# A geometric phase gate for two transmons: a factor of 4 and its repair

## Model and conventions

Two transmons, each treated as a two-level system, couple longitudinally and with equal strength to one lossless cavity mode of frequency $\omega_r$. The coupling is modulated at frequency $\omega_m$:

$$H_{\rm lab}=\hbar\omega_r a^\dagger a+\sum_{j=1,2}\tfrac12\hbar\omega_jZ_j+2\hbar\eta\cos(\omega_mt)\,S\,(a+a^\dagger),\qquad S=Z_1+Z_2 .$$

Here $[a,a^\dagger]=1$, the amplitude $\eta>0$ is constant during the gate, and $Z_j$ is the Pauli operator of transmon $j$, with $Z|0\rangle=|0\rangle$ and $Z|1\rangle=-|1\rangle$. We work in the interaction picture of the uncoupled system and adopt the rotating-wave approximation, dropping the terms that oscillate at $\omega_r+\omega_m$. With $\delta=\omega_r-\omega_m>0$,

$$H(t)=\hbar\eta S\left(ae^{-i\delta t}+a^\dagger e^{i\delta t}\right).\tag{1}$$

The aim is a detuning $\delta$ and a duration $T$ that entangle the transmons maximally and restore the cavity. Each transmon starts in $(|0\rangle+|1\rangle)/\sqrt2$, uncorrelated with the cavity. The final states will have the form

$$|\psi_\varphi\rangle=\tfrac12\left(e^{i\varphi}|00\rangle+|01\rangle+|10\rangle+e^{i\varphi}|11\rangle\right).$$

For a pure state with amplitudes $c_{jk}$, the concurrence $C=2|c_{00}c_{11}-c_{01}c_{10}|$ is 0 for a product state and 1 for maximal entanglement. For $|\psi_\varphi\rangle$,

$$C=\tfrac12\left|e^{2i\varphi}-1\right|=|\sin\varphi|.\tag{2}$$

## A wrong attempt

**The following argument is wrong, and so is its answer.** Try to find the line at which it fails.

**Line 1.** With the displacement operator $D(\beta)=\exp(\beta a^\dagger-\beta^*a)$, the propagator of (1), derived below, is

$$U(t)=D(\alpha S)\,e^{i\Phi S^2},\qquad \alpha=\frac{\eta}{\delta}\left(1-e^{i\delta t}\right),\qquad \Phi=\frac{\eta^2}{\delta^2}\left(\delta t-\sin\delta t\right).\tag{3}$$

**Line 2.** The displacement vanishes after $K=1,2,\dots$ loops, when

$$T=\frac{2\pi K}{\delta},\qquad \Phi=2\pi K\frac{\eta^2}{\delta^2}.\tag{4}$$

**Line 3.** Each transmon is a spin 1/2, so $S$ takes the values $1,0,0,-1$ on $|00\rangle,|01\rangle,|10\rangle,|11\rangle$.

**Line 4.** Hence $\varphi=\Phi$, and by (2) maximal entanglement is first reached at $\Phi=\pi/2$.

**Line 5.** Inserting this in (4) gives

$$\delta_{\rm w}=2\eta\sqrt K,\qquad T_{\rm w}=\frac{\pi\sqrt K}{\eta}\qquad\textbf{(wrong)}.$$

> **Predict.** Put $|00\rangle$ directly into (1). How strongly is the cavity driven, and what phase has built up at $T_{\rm w}$?

## The symptom

On $|00\rangle$ each $Z_j$ gives $+1$, so the drive strength is $2\eta$. Multiplying the state by $e^{-i\delta t\,a^\dagger a}$ leads to a frame in which the cavity Hamiltonian is static. Completing the square gives

$$\hbar\delta\,a^\dagger a+2\hbar\eta(a+a^\dagger)=\hbar\delta\,b^\dagger b-\frac{4\hbar\eta^2}{\delta},\qquad b=a+\frac{2\eta}{\delta}.$$

Since $[b,b^\dagger]=1$, the levels are $n\hbar\delta-4\hbar\eta^2/\delta$ with $n=0,1,\dots$ At $T=2\pi K/\delta$ the two frames coincide, and the terms $n\hbar\delta$ contribute phases that are multiples of $2\pi$. The common shift leaves the phase $4\eta^2T/\delta$. The state $|11\rangle$ has the opposite drive and the same shift, while $|01\rangle$ and $|10\rangle$ are undriven. Therefore

$$\varphi=8\pi K\frac{\eta^2}{\delta^2}.\tag{5}$$

At $\delta_{\rm w}$ this is $\varphi=2\pi$, for every $K$. **The supposed entangling gate is the identity**, and $C=0$.

> **Predict.** Keep $\delta_{\rm w}$ and $T_{\rm w}$ fixed, and replace $\eta$ by $x\eta$. As $x$ rises from 0 to 1, where does $C$ first reach 1?

The attempt expects $C=\sin(\pi x^2/2)$, which peaks at $x=1$. Equation (5) gives $C=|\sin(2\pi x^2)|$, which first peaks at $x=1/2$. Full entanglement at half the planned amplitude shows that the attempt undercounts the drive by a factor of 2, and so the phase by a factor of 4.

The true concurrence goes through two full maxima, at $x=1/2$ and $x=\sqrt3/2$, while the curve expected by the attempt is still climbing to its first. Both are plotted against the amplitude factor $x$ with $\delta_{\rm w}$ and $T_{\rm w}$ held fixed, and neither depends on $K$. At the planned amplitude, $x=1$, the attempt promises $C=1$ exactly where the true curve has returned to zero.

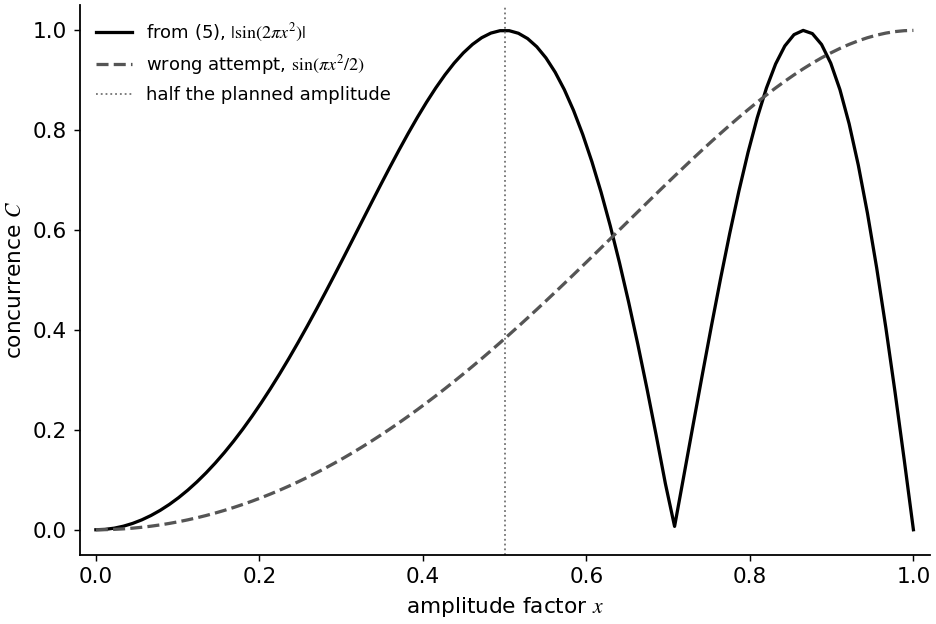

## The faulty line

Line 3 is at fault. Its eigenvalues belong to the sum of spin-1/2 operators,

$$J=\tfrac12Z_1+\tfrac12Z_2=\tfrac12S .$$

The Hamiltonian (1) contains the Pauli sum $S$, whose values are $2,0,0,-2$. The phase depends on the square, and $J^2=\tfrac14S^2$.

The spin-1/2 convention works if the coupling is converted along with the operator: $\eta S=\eta_JJ$ with $\eta_J=2\eta$. The attempt changed the operator and kept the old coupling.

## The mended derivation

Write $U=\exp(\Omega_1+\Omega_2+\cdots)$ as a Magnus series. The first term is

$$\Omega_1=-\frac{i}{\hbar}\int_0^tH(t_1)\,dt_1=S\left(\alpha a^\dagger-\alpha^*a\right),$$

$$\alpha=-i\eta\int_0^te^{i\delta t_1}dt_1=\frac{\eta}{\delta}\left(1-e^{i\delta t}\right),\qquad |\alpha|=\frac{2\eta}{\delta}\left|\sin\frac{\delta t}{2}\right|.$$

The second term needs the commutator

$$[H(t_1),H(t_2)]=-2i\hbar^2\eta^2S^2\sin\delta(t_1-t_2).$$

> **Predict.** No cavity operator is left on the right. What does that imply for the third Magnus term?

It vanishes, as do all later terms: they are built from nested commutators, and $S^2$ commutes with $H$ at every time. The series ends with

$$\Omega_2=-\frac{1}{2\hbar^2}\int_0^tdt_1\int_0^{t_1}dt_2\,[H(t_1),H(t_2)]=i\frac{\eta^2}{\delta}S^2\int_0^t(1-\cos\delta t_1)\,dt_1=i\Phi S^2 .$$

Because $\Omega_1$ and $\Omega_2$ commute, the exponential factorises into (3).

For an eigenvalue $s$ of $S$, the displacement $s\alpha$ runs round a circle of radius $|s|\eta/\delta$ in the complex plane. After $K$ loops the phase is $s^2\Phi=2\pi K(s\eta/\delta)^2$. This is twice the enclosed area, counted once per loop, which makes the phase geometric.

> **Predict.** With the values $s=2,0,0,-2$, which $\Phi$ gives $\varphi=\pi/2$?

Now $\varphi=4\Phi$, in agreement with (5), so the smallest phase that entangles maximally is $\Phi=\pi/8$. Equation (4) gives

$$\boxed{\delta=4\eta\sqrt K,\qquad T=\frac{2\pi K}{\delta}=\frac{\pi\sqrt K}{2\eta}}$$

Since $Z_j^2=1$, we have $S^2=2+2Z_1Z_2$. In the basis $|00\rangle,|01\rangle,|10\rangle,|11\rangle$ the gate is

$$U(T)=e^{i\pi/4}\exp\left(\frac{i\pi}{4}Z_1Z_2\right)=\mathrm{diag}(i,1,1,i).$$

This operator acts as the identity on the cavity. Under the premises of (1), it therefore produces $C=1$ for any initial photon state, pure or mixed.

## The size of the error

Take a model device with an assumed coupling $\eta/2\pi$ of 5 MHz, operated with $K$ = 1. Two further quantities follow from the derivation. For transmons in an eigenstate of $S$ with eigenvalue $s$, an initially empty cavity becomes a coherent state with mean photon number $|s\alpha|^2$, which peaks at $n_{\max}=4s^2\eta^2/\delta^2$. The fidelity with the target state is

$$F=\left|\langle\psi_{\pi/2}|\psi_\varphi\rangle\right|^2=\tfrac12(1+\sin\varphi).$$

| Quantity | Claimed by the wrong attempt | Obtained with its settings | Mended gate |
|---|---|---|---|
| $\delta/2\pi$ (MHz) | 10 | 10 | 20 |
| $T$ (ns) | 100 | 100 | 50 |
| $\varphi/\pi$ | 0.50 | 2.00 | 0.50 |
| $n_{\max}$ for $\lvert00\rangle$ | 1.00 | 4.00 | 1.00 |
| Concurrence $C$ | 1.00 | 0 | 1.00 |
| Fidelity $F$ | 1.00 | 0.50 | 1.00 |

The slip halves the detuning and doubles the duration. The phase and the peak photon number come out 4 times their intended values, and the fidelity falls to 1/2.

> **Predict.** Suppose the detuning and the duration must stay at the values in the first column. Can the gate be rescued?

By (5), halving the amplitude divides the phase by 4. Lowering $\eta/2\pi$ to 2.50 MHz gives $\varphi=\pi/2$. The closing time in (4) does not depend on $\eta$, so the cavity is still restored and the transmons are maximally entangled after 100 ns.